TWO-TRANSISTOR EQUATION AND LATCHING CONDITION OF A pnpn STRUCTURE: SOLUTION KEY

QUESTION

A silicon pnp transistor Q1 and a silicon npn transistor Q2 are wired as a latch. The emitter of Q1 is the anode terminal A. The emitter of Q2 is the cathode terminal K. The base of Q1 is joined to the collector of Q2 at node N. The collector of Q1 is joined to the base of Q2 at node P, and the gate lead G ends at node P. Nodes N and P stand for the inner n and p layers of a pnpn structure, and the two collector junctions together stand for its centre junction J2.

(1) Derive the anode current of the blocking state from current continuity, and find when that state ceases to exist.
(2) Derive the same current from the charge stored in the two bases, and find when the blocking state is unstable.
(3) State what each route assumes.
(4) Apply the results to three model pairs.

CONVENTIONS

Index 1 denotes the pnp transistor and index 2 the npn transistor. Each current is positive in the direction named here:

I_A enters the anode, and so the emitter of Q1.
I_K leaves the cathode, and so the emitter of Q2.
I_G enters node P through the gate lead.
I_C1 flows from the collector of Q1 into node P.
I_C2 flows from node N into the collector of Q2.
I_B1 flows from the base of Q1 into node N.
I_B2 flows from node P into the base of Q2.

I_CBO is the collector current of a transistor whose emitter is open. The sum of both leakages is I_CO = I_CBO1 + I_CBO2, with I_CO > 0. The gate current satisfies I_G ≥ 0.

The dc common-base gain is α = (I_C − I_CBO)/I_E, where I_E is the emitter current, and 0 < α < 1. The base current is I_B = I_E − I_C = (1 − α)I_E − I_CBO. The common-emitter gain is therefore

β = (I_C − I_CBO)/(I_B + I_CBO) = α/(1 − α).

In the blocking state both emitter junctions are forward biased and both collector junctions are reverse biased. The currents I_A and I_K are then positive and finite. The latching condition is the condition under which no stable blocking state remains.

PART 1. FIRST DERIVATION: CURRENT CONTINUITY

Step 1. Collector currents.
The emitter current of Q1 is I_A and that of Q2 is I_K. The definition of α gives

I_C1 = α₁ I_A + I_CBO1   (1)
I_C2 = α₂ I_K + I_CBO2   (2)

Step 2. Continuity.
The current into Q1 equals the current out of it, so I_A = I_C1 + I_B1. At node N the base current of Q1 becomes the collector current of Q2, so I_B1 = I_C2. Hence

I_A = I_C1 + I_C2   (3)

This states that the whole anode current crosses the two collector junctions. Continuity for the pair as a whole gives

I_K = I_A + I_G   (4)

Step 3. Elimination.
Inserting (1), (2) and (4) in (3) gives

I_A = α₁ I_A + α₂ (I_A + I_G) + I_CO.

Collecting the terms in I_A gives

(1 − α₁ − α₂) I_A = α₂ I_G + I_CO   (5)

and, when the bracket is not zero,

I_A = (α₂ I_G + I_CO)/(1 − α₁ − α₂)   (6)

This is the two-transistor equation. The gate current carries the factor α₂ because it enters the emitter current of Q2 and not that of Q1.

Step 4. Existence for constant gains.
The right side of (5) is positive. There are three cases.

If α₁ + α₂ < 1, equation (6) gives one positive anode current, and the blocking state exists.
If α₁ + α₂ = 1, equation (5) equates zero to a positive number, and no solution exists.
If α₁ + α₂ > 1, equation (6) gives a negative I_A, which contradicts the forward-biased emitter of Q1.

As α₁ + α₂ approaches 1 from below, the numerator of (6) stays at or above I_CO, so I_A grows without bound. For constant gains the limit of the blocking state is therefore

α₁ + α₂ = 1   (7)

Step 5. The same limit in terms of β.
From β = α/(1 − α),

1 − β₁β₂ = [(1 − α₁)(1 − α₂) − α₁α₂]/[(1 − α₁)(1 − α₂)]
= (1 − α₁ − α₂)/[(1 − α₁)(1 − α₂)]   (8)

The last denominator is positive. Thus 1 − β₁β₂ and 1 − α₁ − α₂ have the same sign and vanish together, and (7) is equivalent to β₁β₂ = 1.

Step 6. Gains that depend on current.
Let α₁ depend on I_A and α₂ on I_K, with both leakages constant. Write f₁(I_A) = α₁ I_A and f₂(I_K) = α₂ I_K, and define the incremental gains

a₁ = df₁/dI_A = α₁ + I_A dα₁/dI_A
a₂ = df₂/dI_K = α₂ + I_K dα₂/dI_K

with 0 < a₁ < 1 and 0 < a₂ < 1. The balance of Step 3 reads

I_A − f₁(I_A) − f₂(I_A + I_G) = I_CO.

Differentiation along the solution gives (1 − a₁ − a₂) dI_A = a₂ dI_G, so

dI_A/dI_G = a₂/(1 − a₁ − a₂)   (9)

Start on a branch with a₁ + a₂ < 1 and raise the gate current. The anode current rises, and its slope diverges where

a₁ + a₂ = 1   (10)

Read the other way, dI_G/dI_A = (1 − a₁ − a₂)/a₂ vanishes there. If a₁ + a₂ increases with I_A through this point, the slope changes from positive to negative, and I_G has a local maximum. The branch turns back, and it offers no neighbouring solution for a slightly larger gate current. Condition (10) thus replaces (7) when the gains vary with current. For constant gains a = α, and the two conditions coincide.

Equation (5) still holds at each point of the branch, with the dc gains of that point. It gives 1 − α₁ − α₂ = (α₂ I_G + I_CO)/I_A > 0. The dc gains therefore still add up to less than 1 at the turning point, where the incremental gains add up to 1.

PART 2. SECOND DERIVATION: STORED BASE CHARGE

Step 1. Charge balance of one transistor.
Let q be the magnitude of the excess minority charge in a base, counted from the state with open emitter. Neutrality requires an equal excess of majority charge. The base lead supplies majority charge at the rate I_B and the collector leakage supplies it at the rate I_CBO. Recombination and injection into the emitter remove it at the rate q/τ, where τ is constant. The collector receives the charge q once per transit time t, also constant. Hence

dq/dt' = I_B + I_CBO − q/τ
I_C = q/t + I_CBO

where t' is the time variable. In the steady state q/t = (τ/t)(I_B + I_CBO), and comparison with the definition of β gives β = τ/t.

Step 2. The coupled pair.
The wiring sets I_B1 = I_C2 at node N and I_B2 = I_C1 + I_G at node P. The two balances become

dq₁/dt' = −q₁/τ₁ + q₂/t₂ + I_CO   (11)
dq₂/dt' = q₁/t₁ − q₂/τ₂ + I_CO + I_G   (12)

Both leakages appear in each line. One is the transistor's own leakage, and the other arrives with the collector current of its partner. The anode current is the sum of the collector and base currents of Q1:

I_A = I_C1 + I_B1 = q₁/t₁ + q₂/t₂ + I_CO   (13)

Step 3. Steady state.
Write x₁ = q₁/t₁ and x₂ = q₂/t₂. With the time derivatives zero, (11) and (12) read

x₁ = β₁(x₂ + I_CO)
x₂ = β₂(x₁ + I_CO + I_G).

Substituting each into the other gives

(1 − β₁β₂) x₁ = β₁[(1 + β₂)I_CO + β₂I_G]
(1 − β₁β₂) x₂ = β₂[(1 + β₁)I_CO + I_G].

Insert these in (13), multiplied by 1 − β₁β₂. The factor of I_CO is

β₁(1 + β₂) + β₂(1 + β₁) + 1 − β₁β₂ = (1 + β₁)(1 + β₂).

The factor of I_G is β₁β₂ + β₂ = β₂(1 + β₁). Therefore

I_A = (1 + β₁)[β₂I_G + (1 + β₂)I_CO]/(1 − β₁β₂)   (14)

Divide numerator and denominator by (1 + β₁)(1 + β₂). Since β/(1 + β) = α and 1/(1 + β) = 1 − α, the numerator becomes α₂I_G + I_CO. The denominator becomes (1 − α₁)(1 − α₂) − α₁α₂ = 1 − α₁ − α₂. Equation (14) is thus the two-transistor equation (6).

Step 4. Stability.
A deviation from the steady state obeys (11) and (12) without the constant terms. A deviation proportional to exp(st') requires

(s + 1/τ₁)(s + 1/τ₂) = 1/(t₁t₂)   (15)

The larger root is

s = ½{−(1/τ₁ + 1/τ₂) + √[(1/τ₁ − 1/τ₂)² + 4/(t₁t₂)]}   (16)

The quantity under the root is positive, so both roots are real. Their sum is −(1/τ₁ + 1/τ₂), which is negative, and their product is (1 − β₁β₂)/(τ₁τ₂).

If β₁β₂ < 1, the product is positive, both roots are negative, and each deviation decays. The blocking state is stable.
If β₁β₂ = 1, the larger root is zero.
If β₁β₂ > 1, the product is negative, and the larger root is positive.

Step 5. Growth without gate current.
Take β₁β₂ ≥ 1, so that s ≥ 0. Define k = t₁(s + 1/τ₁), which is positive, and W = q₁ + kq₂. In dq₁/dt' + k dq₂/dt' the factor of q₁ is −1/τ₁ + k/t₁ = s. The factor of q₂ is 1/t₂ − k/τ₂, which equals ks by (15). Hence

dW/dt' = sW + (1 + k)I_CO + kI_G   (17)

Charges that start at or above zero stay there, because the right side of (11) is positive when q₁ = 0 and q₂ ≥ 0, and that of (12) is positive when q₂ = 0 and q₁ ≥ 0. Each term of (17) is then at or above zero, and the leakage term is positive. W rises without bound as long as (11) and (12) apply, and so does I_A, even with I_G = 0. The latching condition of the constant-gain pair is therefore

β₁β₂ ≥ 1, or equivalently α₁ + α₂ ≥ 1   (18)

The rise ends the blocking state when a collector junction loses its reverse bias. From then on the premises of (6) no longer hold, and (6) does not give the current of the latched state.

Step 6. Gains that depend on current.
Let the transport current x(q) and the loss current r(q) of each base be increasing functions of its charge. For small deviations, 1/t is replaced by dx/dq and 1/τ by dr/dq. The incremental common-emitter gain is b = (dx/dq)/(dr/dq). The steady emitter current is x + r, so a = (dx/dq)/(dx/dq + dr/dq) and b = a/(1 − a). Step 4 then places the limit of stability at b₁b₂ = 1. By the algebra of (8) this is a₁ + a₂ = 1, the turning point (10) of the first route.

PART 3. WHAT EACH ROUTE ASSUMES

Both routes assume:

(i) Both transistors are in the active mode, with forward-biased emitter junctions and reverse-biased collector junctions.
(ii) The collector junctions do not multiply the current that crosses them.
(iii) The leakages and gains do not depend on the collector voltage. The supply voltage and the load therefore do not enter (6).
(iv) No resistor or other path shunts an emitter junction or leads current away from nodes N and P.

The first route assumes in addition:

(v) The currents are steady, so that the currents at each node add up without a charging term.
(vi) The gains in (6) are those at the operating point. They may vary with current, but (6) is then an implicit equation for I_A.
(vii) Condition (7) needs constant gains. Condition (10) needs differentiable f₁ and f₂, and the turn needs a₁ + a₂ to increase through 1.

This route uses no model of the base and no time constant. It decides whether a blocking state exists, but not whether that state is stable.

The second route assumes in addition:

(viii) The collector current follows the stored base charge without delay.
(ix) The charging currents of the junction capacitances are omitted from (11) and (12). In the steady state such currents vanish, so (14) does not depend on this premise, whereas the growth rate (16) does.
(x) The times τ and t are constant in Steps 1 to 5. Step 6 replaces them by local slopes and holds for small deviations.

This route decides stability and gives a rate of growth. It takes neither α nor equation (5) as its starting point, and the α form appears after the steady state has been solved.

PART 4. NUMERICAL APPLICATION

All gains, leakages, times and the scale current below are assumed parameters of model pairs.

(a) Approach to the limit.
The assumed leakages are I_CBO1 = 5 nA and I_CBO2 = 15 nA, so I_CO = 20.0 nA. The assumed pnp gain is α₁ = 0.30. Equation (6) gives the following anode currents for three assumed values of α₂, first without gate current and then with I_G = 100 nA:

α₂ = 0.60: β₁β₂ = 0.643, I_A = 200 nA without gate current, 800 nA with it.
α₂ = 0.65: β₁β₂ = 0.796, I_A = 400 nA without gate current, 1700 nA with it.
α₂ = 0.69: β₁β₂ = 0.954, I_A = 2000 nA without gate current, 8900 nA with it.

All three products lie below 1, so the three blocking states are stable.

(b) Beyond the limit.
A second pair has the same leakages and assumed constant gains α₁ = 0.60 and α₂ = 0.90. Its product β₁β₂ is 13.5, which exceeds 1. With the gate current of (a), equation (6) returns I_A = −220 nA, a negative value that is no blocking state. With assumed transit times t₁ = 10 ns and t₂ = 1 ns, the relation τ = βt gives τ₁ = 15.0 ns and τ₂ = 9.00 ns. Equation (16) then gives a growth time 1/s = 4.38 ns.

(c) A gain that rises with current.
A third pair has the same leakages and a constant α₁ = 0.60. Its npn gain follows the assumed law α₂ = A I_K/(I_K + I_S), with A = 0.95 and I_S = 2 mA. Equations (4) and (5) combine to

I_G = I_K − [A I_K²/(I_K + I_S) + I_CO]/(1 − α₁)   (19)

The incremental gain is a₂ = A[1 − I_S²/(I_K + I_S)²]. It increases with I_K, so (19) is a concave function with a single maximum. Setting α₁ + a₂ = 1 places this maximum at

I_K = I_S{√[A/(A + α₁ − 1)] − 1}   (20)

The result is I_K = 0.629 mA, at which I_G = 0.272 mA and I_A = 0.357 mA. For a larger gate current (19) has no solution, so this I_G is the trigger current of the model. The dc gains at this point add up to 0.827, which is below 1, as Step 6 of Part 1 requires.

With the gate disconnected, I_G = 0, and (19) becomes

(A + α₁ − 1)I_K² − pI_K + I_CO I_S = 0, where p = (1 − α₁)I_S − I_CO   (21)

Its two roots are I_K = 50.0 nA and I_K = 1.45 mA. At the lower root α₁ + a₂ = 0.600, and the state is stable. At the upper root α₁ + a₂ = 1.23, and the state is unstable by Step 6 of Part 2. The lower root is therefore the blocking state of the ungated pair.

The stable and unstable branches of the third pair draw together as the gate current rises, and they meet at the trigger current of 0.272 mA, at the right edge of the plot. The curves show I_A = I_K − I_G for the two solutions I_K of (19) at each I_G, with α₁ = 0.60, A = 0.95, I_S = 2 mA and I_CO = 20.0 nA held fixed.

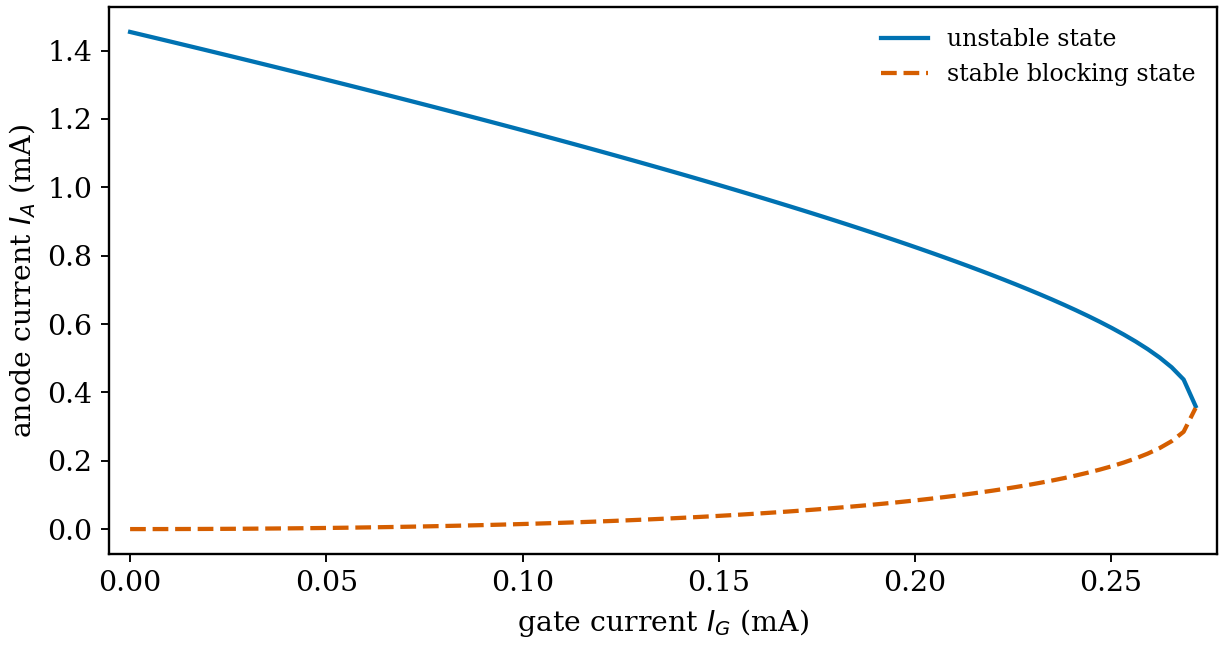

